# Piezoresistance of a rotated channel: limits and scaling

## Premises and model

Axes 1, 2 and 3 lie along [100], [010] and [001] of a cubic crystal, and tensile stress is positive. The channel is a homogeneous ohmic sheet of length $L$, width $W$ and thickness $t$, held at fixed temperature under a uniform stress $\sigma_{ij}$. Its unstressed resistivity is $\rho_0$. The relative change $D_{ij}=\rho_{ij}/\rho_0-\delta_{ij}$ is taken to be linear in the stress and to have the full symmetry of the cube. This symmetry leaves three coefficients,

$$D_{11}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad D_{12}=\pi_{44}\sigma_{12},\tag{1}$$

and the other components follow by cyclic permutation. Here $D_{12}$ and $\sigma_{12}$ are tensor components, so $\pi_{44}=2\pi_{1212}$ in terms of the fourth-rank tensor. With $P=\pi_{11}-\pi_{12}-\pi_{44}$, all six relations combine into

$$D_{ij}=\pi_{12}\,\delta_{ij}\,\mathrm{tr}\,\sigma+\pi_{44}\,\sigma_{ij}+P\,\delta_{ij}\,\sigma_{ii}\qquad(\text{no sum on } i).\tag{2}$$

The first two terms keep their form under any rotation of the axes, so $P$ carries the whole anisotropy.

The numbers refer to a model of a p-type Si sheet with normal [001] and nominal channel direction [100]. Its assumed coefficients are $\pi_{11}=$ 0.06 GPa$^{-1}$, $\pi_{12}=$ −0.01 GPa$^{-1}$ and $\pi_{44}=$ 1.4 GPa$^{-1}$, which give $P=$ −1.33 GPa$^{-1}$. Every result that depends on them is a result of the model. The elastic constants are compiled values for Si (Oses 2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The working stress is $\sigma=$ −100 MPa, a compression along the channel.

## The rotated coefficients

Let a current of density $J$ flow along the unit vector $\mathbf u=(l_1,m_1,n_1)$. The electric field along the current is $\rho_0(1+D_{uu})J$, where $D_{uu}=\sum_{ij}u_iD_{ij}u_j$. A uniaxial stress $\sigma$ along a unit vector $\mathbf e$ has components $\sigma e_ie_j$, and Eq. (2) gives

$$\frac{D_{uu}}{\sigma}=\pi_{12}+\pi_{44}(\mathbf u\cdot\mathbf e)^2+P\sum_i u_i^2e_i^2.\tag{3}$$

For longitudinal stress, $\mathbf e=\mathbf u$. Squaring $\sum_iu_i^2=1$ gives $\sum_iu_i^4=1-2Q$, with $Q=l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2$. Since $\pi_{12}+\pi_{44}+P=\pi_{11}$, the longitudinal coefficient is

$$\pi_L=\pi_{11}-2P\,(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2).\tag{4}$$

For transverse stress, $\mathbf e=\mathbf v=(l_2,m_2,n_2)$ with $\mathbf u\cdot\mathbf v=0$, and

$$\pi_T=\pi_{12}+P\,(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2).\tag{5}$$

The Cauchy–Schwarz inequality gives $\sum_iu_i^4\ge1/3$, so $0\le Q\le1/3$. Hence $\pi_L$ lies between $\pi_{11}$, reached along $\langle100\rangle$, and $\pi_{11}-2P/3$, reached along $\langle111\rangle$. The latter is 0.947 GPa$^{-1}$ in the model. For a current along [100], every transverse direction has $l_2=0$, so $\pi_L=\pi_{11}$ and $\pi_T=\pi_{12}$. The aligned channel is therefore independent of $\pi_{44}$, the largest of the three assumed coefficients.

## Dimensional analysis

Each $\pi_{ij}$ is an inverse stress, and Eq. (2) contains no length. The four quantities $\pi_{11}$, $\pi_{12}$, $P$ and $\sigma$ thus form three dimensionless groups, which we choose as

$$P\sigma,\qquad a=-\frac{2\pi_{11}}{P},\qquad b=\frac{2\pi_{12}}{P}.\tag{6}$$

Linearity makes $D_{uu}$ the product of $P\sigma$ and a function of $a$, $b$ and the directions. The model has $a=$ 0.0902 and $b=$ 0.0150. The limits below are taken with $P<0$ and $a,b>0$.

The unstressed resistance is $R_0=\rho_0L/(Wt)$. Multiplying all three dimensions by a common factor divides $R_0$ by that factor and leaves $\Delta R/R_0$ unchanged at a given stress. Shape enters through $w=W/L$. An in-plane shear stress, an elastic constraint at the edges and a series resistance each add one more dimensionless ratio, and the last of these introduces a characteristic length.

## Small and large rotations

Turn the channel and the stress together through an angle $\theta$ about [001], so that $\mathbf u=(\cos\theta,\sin\theta,0)$ and $\mathbf v=(-\sin\theta,\cos\theta,0)$. Angles in formulas are in radians. Equations (4) and (5) become

$$\pi_L=\pi_{11}-\frac P2\sin^22\theta=\pi_{11}\left(1+\frac{\sin^22\theta}{a}\right),\tag{7}$$

$$\pi_T=\pi_{12}+\frac P2\sin^22\theta=\pi_{12}\left(1+\frac{\sin^22\theta}{b}\right).\tag{8}$$

Their sum is $\pi_{11}+\pi_{12}$ at every angle, so the response to equal biaxial stress in the sheet does not depend on the channel direction. By Eq. (5), stress along the sheet normal has the coefficient $\pi_{12}$ at every angle. Symmetry reduces the range of interest to $0\le\theta\le\pi/4$.

**Near [100].** The expansion $\sin^22\theta=4\theta^2-16\theta^4/3+\dots$ gives

$$\pi_L=\pi_{11}-2P\theta^2+\tfrac83P\theta^4+\dots,\qquad \pi_T=\pi_{12}+2P\theta^2-\tfrac83P\theta^4+\dots\tag{9}$$

The leading relative corrections are $4\theta^2/a$ and $4\theta^2/b$. For small $a$ and $b$, the aligned values therefore require $\theta\ll\sqrt a/2$ and $\theta\ll\sqrt b/2$, which are stricter conditions than $\theta\ll1$.

For a tilt $\vartheta$ away from [100] at any azimuth $\psi$, put $\mathbf u=(\cos\vartheta,\sin\vartheta\cos\psi,\sin\vartheta\sin\psi)$. Then $4Q=\sin^22\vartheta+\sin^4\vartheta\,\sin^22\psi$. The leading correction to $\pi_L$ is $-2P\vartheta^2$ for every azimuth, and $\psi$ first appears at fourth order.

**Near [110].** With $\varphi=\pi/4-\theta$, we have $\sin^22\theta=1-4\varphi^2+\dots$, and

$$\pi_L=\tfrac12(\pi_{11}+\pi_{12}+\pi_{44})+2P\varphi^2+\dots,\qquad \pi_T=\tfrac12(\pi_{11}+\pi_{12}-\pi_{44})-2P\varphi^2+\dots\tag{10}$$

The relative correction to $\pi_L$ is now $-4\varphi^2/(1+a)$, which stays finite as $a\to0$.

**Crossovers.** The angular term equals the aligned term in Eqs. (7) and (8) at

$$\theta_L=\tfrac12\arcsin\sqrt a,\qquad \theta_T=\tfrac12\arcsin\sqrt b,\tag{11}$$

provided that $a\le1$ and $b\le1$. Each coefficient has doubled at its crossover. In the model $b<a$, so the transverse coefficient doubles first.

The rotation angle $\theta$ runs from near [100] to [110] in the logarithmic plot, which compares $\pi_L/\pi_{11}$ and $\pi_T/\pi_{12}$ from Eqs. (7) and (8) with their quadratic approximations at fixed $a=$ 0.0902 and $b=$ 0.0150. The ratios reach 2 at $\theta_T=$ 3.52° and $\theta_L=$ 8.74°, where the quadratic forms still follow them closely. At larger angles the full results fall below these forms and level off along [110], at 12.1 for the longitudinal ratio and 67.5 for the transverse one.

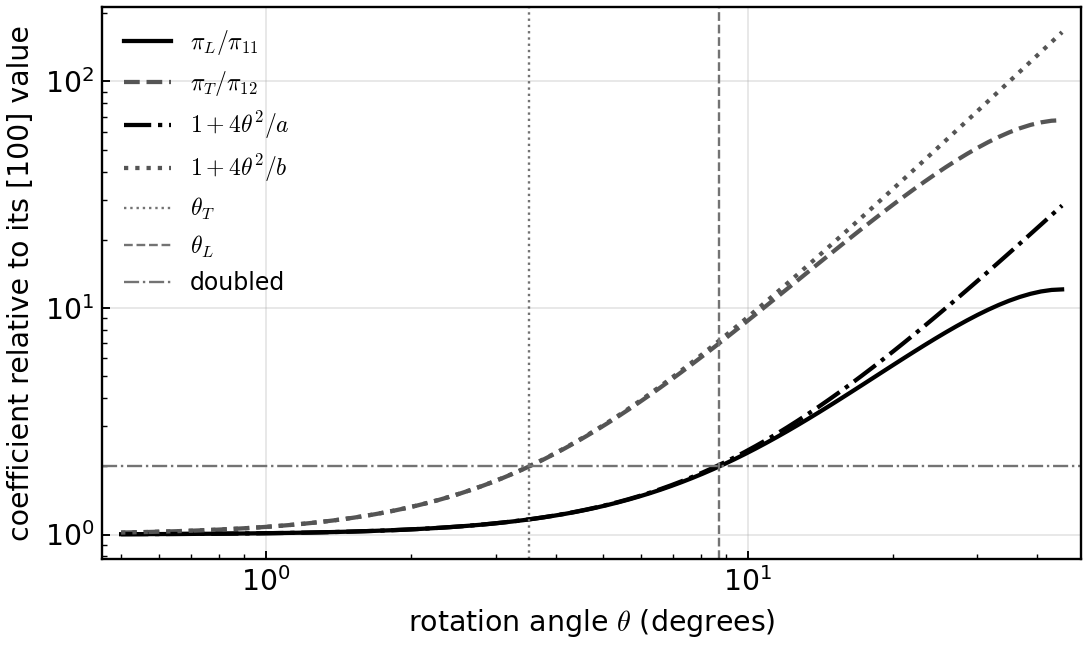

| Direction | $\theta$ (degrees) | $\pi_L$ (GPa$^{-1}$) | $\pi_T$ (GPa$^{-1}$) |
|---|---|---|---|
| [100] | 0 | 0.06 | −0.01 |
| $\theta_T$ | 3.52 | 0.0700 | −0.0200 |
| $\theta_L$ | 8.74 | 0.120 | −0.0700 |
| $\pi/8$ | 22.5 | 0.393 | −0.343 |
| [110] | 45 | 0.725 | −0.675 |

## Strong and weak anisotropy

Equations (7) and (8) give two ratios that depend on $a$ and $b$ and not on the stress:

$$\frac{\pi_L^{[110]}}{\pi_L^{[100]}}=1+\frac1a,\qquad \frac{\pi_T^{[110]}}{\pi_L^{[110]}}=-\frac{1+b}{1+a}.\tag{12}$$

In the model they are 12.1 and −0.931.

Strong anisotropy, $a,b\ll1$, is the limit of large $\pi_{44}$ at fixed $\pi_{11}$ and $\pi_{12}$. The second ratio tends to $-1+a-b$, so to leading order a [110] channel responds to the difference of the longitudinal and transverse stresses. Expanding the arcsine gives

$$\theta_L=\frac{\sqrt a}{2}\left(1+\frac a6+\dots\right).\tag{13}$$

The angular window in which the channel keeps its [100] behaviour thus shrinks as $\pi_{44}^{-1/2}$. The leading term gives 8.61°, against 8.74° from Eq. (11).

As $a$ approaches 1 from below, $\theta_L\simeq\pi/4-\tfrac12\sqrt{1-a}$, and for $a>1$ the crossover no longer exists. For weak anisotropy, $a\gg1$, the longitudinal coefficient stays within a fraction $1/a$ of $\pi_{11}$ throughout the plane.

## Shear stress and angular scatter

Add a shear stress $\tau$ in the channel frame, with crystal components $\tau(u_iv_j+v_iu_j)$. It is traceless and has no normal component along $\mathbf u$, so the first two terms of Eq. (2) contribute nothing to $D_{uu}$. The third contributes $2P\tau\sum_iu_i^3v_i=-\tfrac12P\tau\sin4\theta$. With $\gamma=\tau/\sigma$,

$$\frac{D_{uu}}{\pi_{11}\sigma}=1+\frac{\sin^22\theta+\gamma\sin4\theta}{a}\simeq1+\frac{4\theta(\theta+\gamma)}{a},\tag{14}$$

where the last form holds for $\theta\ll1$. Shear makes the response linear in the misalignment for $|\theta|\ll|\gamma|$. For $\gamma>0$ and $a\ll1$, the response doubles at the positive root of $4\theta(\theta+\gamma)=a$:

$$\theta_1=\tfrac12\left(\sqrt{\gamma^2+a}-\gamma\right)\simeq\begin{cases}\tfrac12(\sqrt a-\gamma),&\gamma\ll\sqrt a,\\[4pt]\dfrac{a}{4\gamma}\left(1-\dfrac{a}{4\gamma^2}\right),&\gamma\gg\sqrt a.\end{cases}\tag{15}$$

The two regimes meet near $\gamma=\sqrt a$, which is 0.300 in the model. An assumed $\gamma=$ 0.5 narrows the doubling angle to 2.39°.

Now set $\tau=0$ and consider an ensemble of channels whose angle $\theta$ is Gaussian, with zero mean and standard deviation $s$. We use $\sin^22\theta=(1-\cos4\theta)/2$ and the Gaussian average $\langle\cos k\theta\rangle=e^{-k^2s^2/2}$. The variance of $\cos4\theta$ is $\tfrac12(1+e^{-32s^2})-e^{-16s^2}=\tfrac12(1-e^{-16s^2})^2$. The mean and the standard deviation of $\pi_L$ follow as

$$\frac{\langle\pi_L\rangle}{\pi_{11}}=1+\frac{1-e^{-8s^2}}{2a},\qquad \frac{\mathrm{sd}(\pi_L)}{\pi_{11}}=\frac{1-e^{-16s^2}}{2\sqrt2\,a}.\tag{16}$$

For small $s$, the relative shift of the mean is $(4s^2/a)(1-4s^2)$ and the relative spread is $(4\sqrt2\,s^2/a)(1-8s^2)$. For large $s$ they saturate at $1/(2a)$ and $1/(2\sqrt2\,a)$, with the exponentially small corrections shown in Eq. (16). The quadratic asymptote of the spread meets its plateau at $s=1/4$.

An assumed scatter of 1° shifts the mean by 1.35% and gives a spread of 1.91% of $\pi_{11}$. Centring the distribution on [110] reverses the sign of $\cos4\theta$ and leaves the absolute spread unchanged. Relative to the nominal coefficient, the spread then falls by the factor $1+1/a$, to 0.158%.

## Stress amplitude

Define the mobility $\mu$ through $\rho_0(1+D_{uu})=1/(qp\mu)$, with $q$ the elementary charge and the hole density $p$ held fixed. Under longitudinal stress the linear resistivity law gives

$$\frac{\Delta\mu}{\mu_0}=-\frac{\pi_L\sigma}{1+\pi_L\sigma}=-\pi_L\sigma+(\pi_L\sigma)^2-\dots\tag{17}$$

Compression raises the mobility when $\pi_L>0$. The natural stress scale is $\sigma_*=1/\pi_L$, and the second term of the series is smaller than the first by the factor $|\sigma|/\sigma_*$. The model has $\sigma_*=$ 16.7 GPa along [100] and 1.38 GPa along [110]. At the working stress, the first-order mobility gains are 0.600% and 7.25%. The unexpanded form of Eq. (17) gives 0.604% and 7.82%.

Positive resistivity along and across the channel requires $1+\pi_L\sigma>0$ and $1+\pi_T\sigma>0$. Since $\pi_L>0>\pi_T$ here, the linear premise is confined to $-1/\pi_L<\sigma<1/|\pi_T|$ and has no large-stress limit. The remaining sections assume $|D_{ij}|\ll1$.

## Narrow and wide channels

A longitudinal stress also produces an off-diagonal resistivity in the channel frame. From Eq. (2),

$$D_{uv}=P\sigma\sum_iu_i^3v_i=-\tfrac14P\sigma\sin4\theta.\tag{18}$$

To find its effect on the resistance, hold the dimensions fixed and take coordinates $-L/2\le x\le L/2$ along $\mathbf u$ and $0\le y\le W$ along $\mathbf v$. The two ends are equipotentials and the other faces are insulating. Write the current density as $J_0(1+D_{uv}\partial_y\chi,\,-D_{uv}\partial_x\chi)$, with $\chi=0$ on both edges. This field is divergence-free, tangential at the edges, and carries the total current $J_0Wt$. By Thomson's principle the actual current minimises the dissipation, so to second order in the stress

$$\frac{R}{R_0}=1+D_{uu}+\frac{D_{uv}^2}{LW}\,\min_\chi\iint\left(|\nabla\chi|^2-2\,\partial_x\chi\right)dx\,dy.\tag{19}$$

The minimising function is harmonic and has $\partial_x\chi=1$ at both ends. A sine series in $y$ gives

$$\chi=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,\frac{\sin(k_ny)\,\sinh(k_nx)}{k_n\cosh(k_nL/2)},\qquad k_n=\frac{n\pi}{W}.$$

At the minimum the integral equals $-\iint\partial_x\chi\,dx\,dy$. Integrating term by term yields

$$\frac{R}{R_0}=1+D_{uu}-D_{uv}^2f(w),\qquad f(w)=\frac{16w}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{1}{n^3}\tanh\frac{n\pi}{2w}.\tag{20}$$

Minimising over the potential at fixed voltage is the same problem with $L$ and $W$ interchanged and the conductivity tensor in place of the resistivity. To second order, the $uu$ component of the conductivity is $[(1+D_{uu})^{-1}+D_{uv}^2]/\rho_0$, so this route gives $R_0/R=(1+D_{uu})^{-1}+D_{uv}^2[1-f(1/w)]$. Agreement with Eq. (20) requires $f(w)+f(1/w)=1$.

For $w\ll1$ the hyperbolic tangents tend to 1, and the sum tends to $7\zeta(3)/8$, with $\zeta$ the Riemann zeta function. The two limits are therefore

$$f\simeq c\,w\quad(w\ll1),\qquad f\simeq1-\frac cw\quad(w\gg1),\qquad c=\frac{14\,\zeta(3)}{\pi^3},\tag{21}$$

where $c=$ 0.543. The crossover is the square sheet, for which $f=1/2$.

Because $0<f<1$, the aspect ratio changes $R/R_0$ by less than $D_{uv}^2$, and the first-order coefficient is $\pi_L$ for every $w$. The correction vanishes along [100] and [110] and is largest at $\theta=\pi/8$. There the working stress gives $D_{uv}^2=$ 0.00111, which is 2.82% of $|D_{uu}|$.

## Deformation and lateral constraint

Stress also changes the dimensions of the sheet. In linear elasticity the cubic compliances are

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{12}=-\frac{C_{12}\,S_{11}}{C_{11}+C_{12}},\qquad S_{44}=\frac1{C_{44}}.$$

The tensor strain $\varepsilon_{ij}$ obeys Eq. (1) with $S_{11}$, $S_{12}$ and $S_{44}/2$ in place of $\pi_{11}$, $\pi_{12}$ and $\pi_{44}$. The role of $P$ passes to $S_0=S_{11}-S_{12}-S_{44}/2$. Under longitudinal stress, Eq. (7) then gives $\varepsilon_L=\sigma(S_{11}-\tfrac12S_0\sin^22\theta)$, and the trace of the strain is $\sigma(S_{11}+2S_{12})$.

Along [100] and [110] the shear strain vanishes and the sheet stays rectangular. The factor $L/(Wt)$ changes by the fraction $\varepsilon_L-\varepsilon_T-\varepsilon_N=2\varepsilon_L-\mathrm{tr}\,\varepsilon$, where $N$ denotes the sheet normal. To first order,

$$\frac{\Delta R}{R_0}=(\pi_L+g)\,\sigma,\qquad g=S_{11}-2S_{12}-S_0\sin^22\theta.\tag{22}$$

For $\pi_L\gg g$ the resistivity change dominates, with relative correction $g/\pi_L$. For $\pi_L\ll g$ the deformation dominates, with relative correction $\pi_L/g$. The compiled constants give $g=$ 0.0120 GPa$^{-1}$ along [100] and 0.00843 GPa$^{-1}$ along [110]. In the model, $g/\pi_L$ is 20.0% and 1.16% respectively.

Next let the surroundings of a [100] channel resist its lateral strain with a stiffness $K\ge0$, so that $\sigma_T=-K\varepsilon_T$, while the top and bottom faces stay free. Combining this condition with $\varepsilon_T=S_{12}\sigma+S_{11}\sigma_T$ gives

$$\frac{\sigma_T}{\sigma}=\nu\,\frac{\kappa}{1+\kappa},\qquad \kappa=KS_{11},\qquad \nu=-\frac{S_{12}}{S_{11}}.$$

The transverse stress adds $\pi_{12}\sigma_T$ to $D_{uu}$ and $-S_{11}\sigma_T$ to $\varepsilon_L-\varepsilon_T-\varepsilon_N$. Hence

$$\frac{\Delta R}{R_0\,\sigma}=\pi_{11}+S_{11}-2S_{12}+\nu\,(\pi_{12}-S_{11})\,\frac{\kappa}{1+\kappa}.\tag{23}$$

The last factor is $\kappa-\kappa^2+\dots$ for soft surroundings and $1-1/\kappa+\dots$ for stiff ones. The crossover $\kappa=1$ lies at $K=$ 130 GPa. With $\nu=$ 0.279, the model coefficient falls from 0.0720 GPa$^{-1}$ for free edges to 0.0670 GPa$^{-1}$ for clamped edges.

## Series resistance and channel length

Place the channel in series with a stress-independent resistance $R_s$ at fixed total voltage. With $X=\Delta R/R_0$ and $r=R_s/R_0$, the current is proportional to $1/(1+r+X)$. To first order in $X$,

$$\frac{\Delta I}{I_0}=-\frac{X}{1+r}\simeq\begin{cases}-X(1-r),&r\ll1,\\[4pt]-\dfrac Xr\left(1-\dfrac1r\right),&r\gg1.\end{cases}\tag{24}$$

If the product $R_sW$ is fixed, then $r=L_*/L$ with $L_*=R_sWt/\rho_0$. For $L\gg L_*$ the current gain approaches $-X$. It is halved at $L=L_*$, and for $L\ll L_*$ it falls in proportion to $L$.

Assume $\rho_0=$ 0.005 Ω cm, $t=$ 5 nm and $R_sW=$ 200 Ω µm, so that $L_*=$ 20 nm. A channel of length 40 nm then has $r=$ 0.500. With free edges and the working stress, Eqs. (22) and (24) give a current gain of 0.480% along [100] and 4.89% along [110]. The factor $1+r$ cancels from their ratio, which is 10.2 at every length in this ohmic model.

| Parameter | Crossover condition | Value in the model |
|---|---|---|
| Rotation, longitudinal stress | $\sin^22\theta=a$ | 8.74° |
| Rotation, transverse stress | $\sin^22\theta=b$ | 3.52° |
| Shear fraction | $\gamma=\sqrt a$ | 0.300 |
| Angular scatter | $s=1/4$ | 14.3° |
| Aspect ratio | $f(w)=1/2$ | $W=L$ |
| Deformation along [100] | $\pi_{11}=g$ | 0.0120 GPa$^{-1}$ |
| Lateral stiffness | $KS_{11}=1$ | 130 GPa |
| Channel length | $r=1$ | 20 nm |